# Plug flow of the water in countercurrent membrane degassing

## Statement

Water with volume flow $L$ passes a membrane of area $A$, and a sweep gas with volume flow $G$ passes the other side in the opposite direction. Let $H=c_\text{gas}/c_\text{liquid}$ be the equilibrium ratio of the solute concentrations per unit volume, and $K$ the overall transfer coefficient referred to the liquid concentration. Define

$$S=\frac{HG}{L},\qquad N=\frac{KA}{L},\qquad b=\frac NS,\qquad a=N-b=N\left(1-\frac1S\right).$$

The following premises hold throughout:

- The state is steady and isothermal, and the sweep enters free of solute.
- $L$, $G$, $H$ and $K$ are constant along the contactor. $G$ is measured at the temperature and pressure of the gas side, and transfer through the membrane is taken not to change it.
- The membrane area is spread evenly over the length $\ell$, and each stream has one concentration at each axial position.
- The gas moves in plug flow, that is, without axial mixing.

If the water also moves in plug flow, the outlet ratio $r=c_\text{out}/c_\text{in}$ of the water is

$$r_0=\frac{S-1}{S\,e^{a}-1},\qquad r_0\to\frac{1}{1+N}\quad\text{as } S\to1. \tag{1}$$

This last assumption is the one examined here. In its place, let the water, of mean velocity $u$, mix axially with a constant dispersion coefficient $D$ inside the contactor and with none in the connecting pipes. With the Péclet number $\mathrm{Pe}=u\ell/D$, the outlet ratio for large Pe at fixed $N$ and $S$ is

$$r=r_0\left[1+\varphi\,\frac{N^2}{\mathrm{Pe}}+O(\mathrm{Pe}^{-2})\right],\qquad \varphi=r_0e^{a}=1-\frac{1-r_0}{S}. \tag{2}$$

To the same order, $r$ is given by (1) with $N$ replaced by

$$N_\text{e}=N\left(1-\frac{N}{\mathrm{Pe}}\right), \tag{3}$$

whatever the value of $S$. Since $0<\varphi<1$, the first correction raises the outlet concentration. For the model oxygen stripper specified below, it amounts to 14.7 %.

## Where plug flow enters

Let $x$ be the distance from the water inlet divided by $\ell$, and let a prime denote $d/dx$. The gas enters at $x=1$. Write $c(x)$ for the concentration in the water and $y(x)=c_\text{gas}/H$ for the liquid concentration that would be in equilibrium with the local gas. The flux through the membrane is $K\theta$, with the driving force $\theta=c-y$.

Let $Lj(x)$ be the total flow of solute along the water channel. The slice $dx$ passes $KA\theta\,dx$ from the water to the gas, and the gas carries it toward smaller $x$. The two balances are therefore

$$j'=-N\theta,\qquad y'=-b\,\theta, \tag{4}$$

with $j(0)=c_\text{in}$, $j(1)=c_\text{out}$ and $y(1)=0$. Integration of the first gives

$$c_\text{in}=c_\text{out}+N\int_0^1\theta\,dx. \tag{5}$$

Nothing has yet been assumed about mixing in the water. To close the equations, the transported quantity $j$ must be related to the local concentration $c$, which drives the transfer. **Plug flow enters here, as the relation $j=c$.**

With this relation, subtracting the two balances gives $\theta'=-a\theta$. The clean sweep sets $\theta(1)=c_\text{out}$, so that $\theta=c_\text{out}\,e^{a(1-x)}$. Equation (5) becomes

$$\frac1{r_0}=1+N\,\frac{e^{a}-1}{a}. \tag{6}$$

Because $N/a=S/(S-1)$, this is (1). At $S=1$ the quotient $(e^a-1)/a$ takes its limit 1, and $1/r_0=1+N$.

The balances (4) also give $y'=j'/S$, hence $y(0)=(c_\text{in}-c_\text{out})/S$. The driving force at the water inlet can thus be written in two ways:

$$\frac{\theta(0)}{c_\text{in}}=r_0e^{a}=1-\frac{1-r_0}{S}.$$

This proves that the two forms of $\varphi$ in (2) agree. The first form shows that $\varphi>0$. The second shows that $\varphi<1$, since $r_0<1$ by (6).

## Solution with axial dispersion

Dispersion adds the flux $-(D/\ell)\,c'$ over the liquid cross-section $L/u$. With $\varepsilon=1/\mathrm{Pe}$, the closing relation becomes

$$j=c-\varepsilon c'.$$

The Danckwerts conditions express the absence of dispersion in the pipes. At the inlet, $c(0)-\varepsilon c'(0)=c_\text{in}$, which is the condition $j(0)=c_\text{in}$ already used in (5). At the outlet, $c(1)=c_\text{out}$ and $c'(1)=0$.

The first balance now reads $\varepsilon c''-c'=N\theta$. The second gives $c'=\theta'+y'=\theta'-b\theta$. Eliminating $c$ leaves

$$\varepsilon\theta''-(1+\varepsilon b)\,\theta'-a\theta=0,\qquad \theta(1)=c_\text{out},\qquad \theta'(1)=b\,c_\text{out}. \tag{7}$$

The characteristic roots are $-k$ and $m$, where

$$k=\frac{2a}{1+\varepsilon b+Q},\qquad m=\frac{1+\varepsilon b+Q}{2\varepsilon},\qquad Q=\sqrt{(1-\varepsilon b)^2+4\varepsilon N}.$$

They are real and distinct, because $m+k=Q/\varepsilon>0$. The solution that meets both outlet conditions is

$$\frac{\theta}{c_\text{out}}=\alpha\,e^{k(1-x)}+\beta\,e^{-m(1-x)},\qquad \alpha=\frac{m-b}{m+k},\qquad \beta=\frac{k+b}{m+k}.$$

Insertion into (5) gives the full solution of the dispersion model:

$$\frac1r=1+N\alpha\,\frac{e^{k}-1}{k}+N\beta\,\frac{1-e^{-m}}{m}. \tag{8}$$

It holds for every positive Pe. At $S=1$, where $k=0$, the quotient $(e^k-1)/k$ is again replaced by 1.

## The first correction

The root $k$ obeys $\varepsilon k^2+(1+\varepsilon b)k=a$. Putting $k=a+\varepsilon k_1$ and collecting the terms of order $\varepsilon$ gives $k_1=-a(a+b)=-aN$. The sum of the roots gives $m=1/\varepsilon+b+k$, and $\alpha+\beta=1$. Hence

$$k=a(1-\varepsilon N)+O(\varepsilon^2),\qquad m=\frac1\varepsilon+N+O(\varepsilon),$$

$$\beta=\varepsilon N+O(\varepsilon^2),\qquad \alpha=1-\varepsilon N+O(\varepsilon^2).$$

The term in $\beta$ describes a layer at the water outlet, with a relative amplitude of about $\varepsilon N$ and a thickness of about $\varepsilon\ell$. Its contribution to (8) is $\varepsilon^2N^2+O(\varepsilon^3)$, so it drops out at first order.

In the remaining term, $N\alpha=N_\text{e}$ and $k=N_\text{e}(1-1/S)$ up to terms of order $\varepsilon^2$. Equation (8) then has the form of (6) with $N_\text{e}$ in place of $N$, which proves (3).

At fixed $S$, differentiation of (6) gives $\partial(1/r_0)/\partial N=e^{a}$. Since $N_\text{e}-N=-\varepsilon N^2$,

$$\frac1r=\frac1{r_0}-\varepsilon N^2e^{a}+O(\varepsilon^2).$$

Taking the reciprocal proves (2).

The closing relation shows why $S$ is absent from (3). Outside the outlet layer, $c'=-N\theta$ to leading order, so $c=j-\varepsilon N\theta$. Dispersion carries part of the solute downstream, and the local concentration lies below $j$. The driving force becomes $\theta=(1-\varepsilon N)(j-y)$ to first order, which acts in (4) as a smaller $N$.

At $S=1$ the relative correction in (2) is $N^2/[(1+N)\,\mathrm{Pe}]$. As $S\to\infty$, $r_0$ tends to $e^{-N}$ and the relative correction tends to $N^2/\mathrm{Pe}$, so a strong sweep does not remove it.

## Size for oxygen stripped by pure nitrogen

Water enters at $L$ = 0.0025 m³/s with 8 g/m³ of dissolved oxygen. Pure nitrogen at $G$ = 0.001 m³/s supplies the clean sweep. The following round parameters are assumed, and the results belong to the model contactor that they define.

| Assumed parameter | Value |
|---|---|
| Henry ratio $H$ | 30 |
| Transfer coefficient $K$ | 10⁻⁴ m/s |
| Membrane area $A$ | 200 m² |
| Length $\ell$ | 1 m |
| Water velocity $u$ | 0.04 m/s |
| Dispersion coefficient $D$ | 10⁻⁴ m²/s |

These give $S$ = 12, $N$ = 8 and Pe = 400. Plug flow predicts $r_0$ = 5.99 × 10⁻⁴, an outlet concentration of 4.79 mg/m³, and $\varphi$ = 0.917.

By (3), dispersion lowers the number of transfer units by 2 %. By (2), it raises the outlet concentration by 14.7 %, to 5.49 mg/m³. The second percentage is $\varphi N$ = 7.33 times the first, because $N$ stands in the exponent of (1). The full solution (8) gives 5.52 mg/m³, an excess of 15.1 %, so the first correction accounts for 96.9 % of the excess.

The table compares (2) and (8) for this case and three other assumed Péclet numbers, at the same $N$ and $S$. The excess is $r/r_0-1$.

| Pe | Excess from (2), % | Excess from (8), % | Outlet from (8), mg/m³ |
|---|---|---|---|
| 2000 | 2.93 | 2.95 | 4.93 |
| 400 | 14.7 | 15.1 | 5.52 |
| 100 | 58.7 | 65.9 | 7.95 |
| 50 | 117 | 145 | 11.7 |

In each row the first correction underestimates the excess, and the gap widens as Pe falls. In the last row Pe is more than six times $N$, yet the outlet concentration is more than twice the plug-flow value. To first order, (1) holds within a relative tolerance $\delta$ when $\mathrm{Pe}\ge\varphi N^2/\delta$. For a tolerance of 5 % this requires a Péclet number of at least 1170.

The excess $r/r_0-1$ is plotted against Pe on logarithmic axes, at $N$ = 8 and $S$ = 12. The first correction (2) is a straight line of slope $-1$, which the full solution (8) approaches at large Pe and exceeds more and more as Pe falls. At the model contactor's Pe = 400 the two nearly coincide, but both lie well above the tolerance of 5 %.

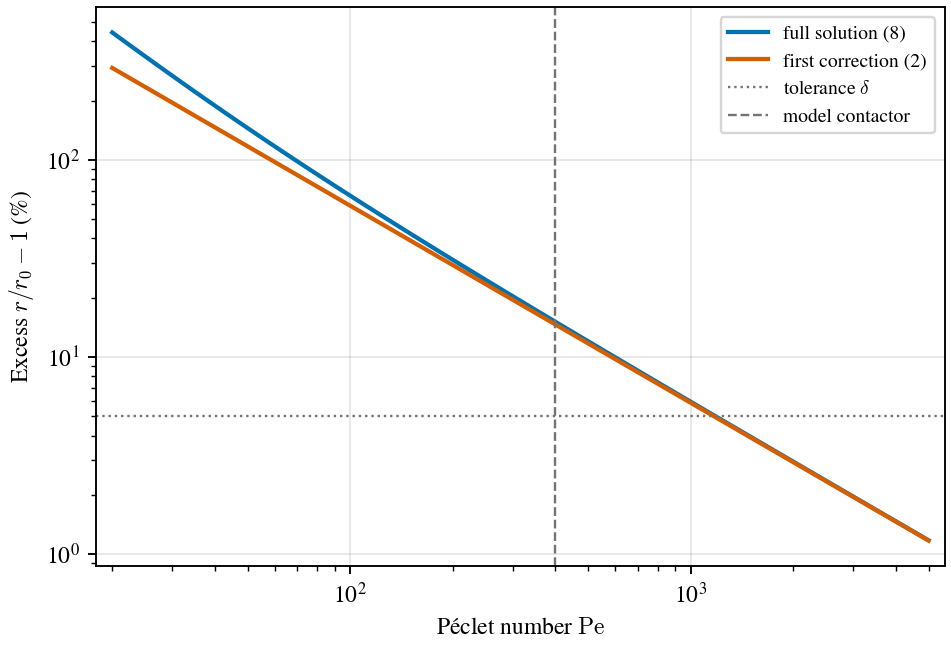

For large Pe, equation (3) shows that a relative increase in membrane area of $N/\mathrm{Pe}$, at fixed $K$, $L$, $S$ and Pe, restores the plug-flow outlet concentration to first order. This increase is 2 % for the model contactor. Solving (8) for the value of $N$ at which $r$ equals the original $r_0$ gives an increase of 2.00 %.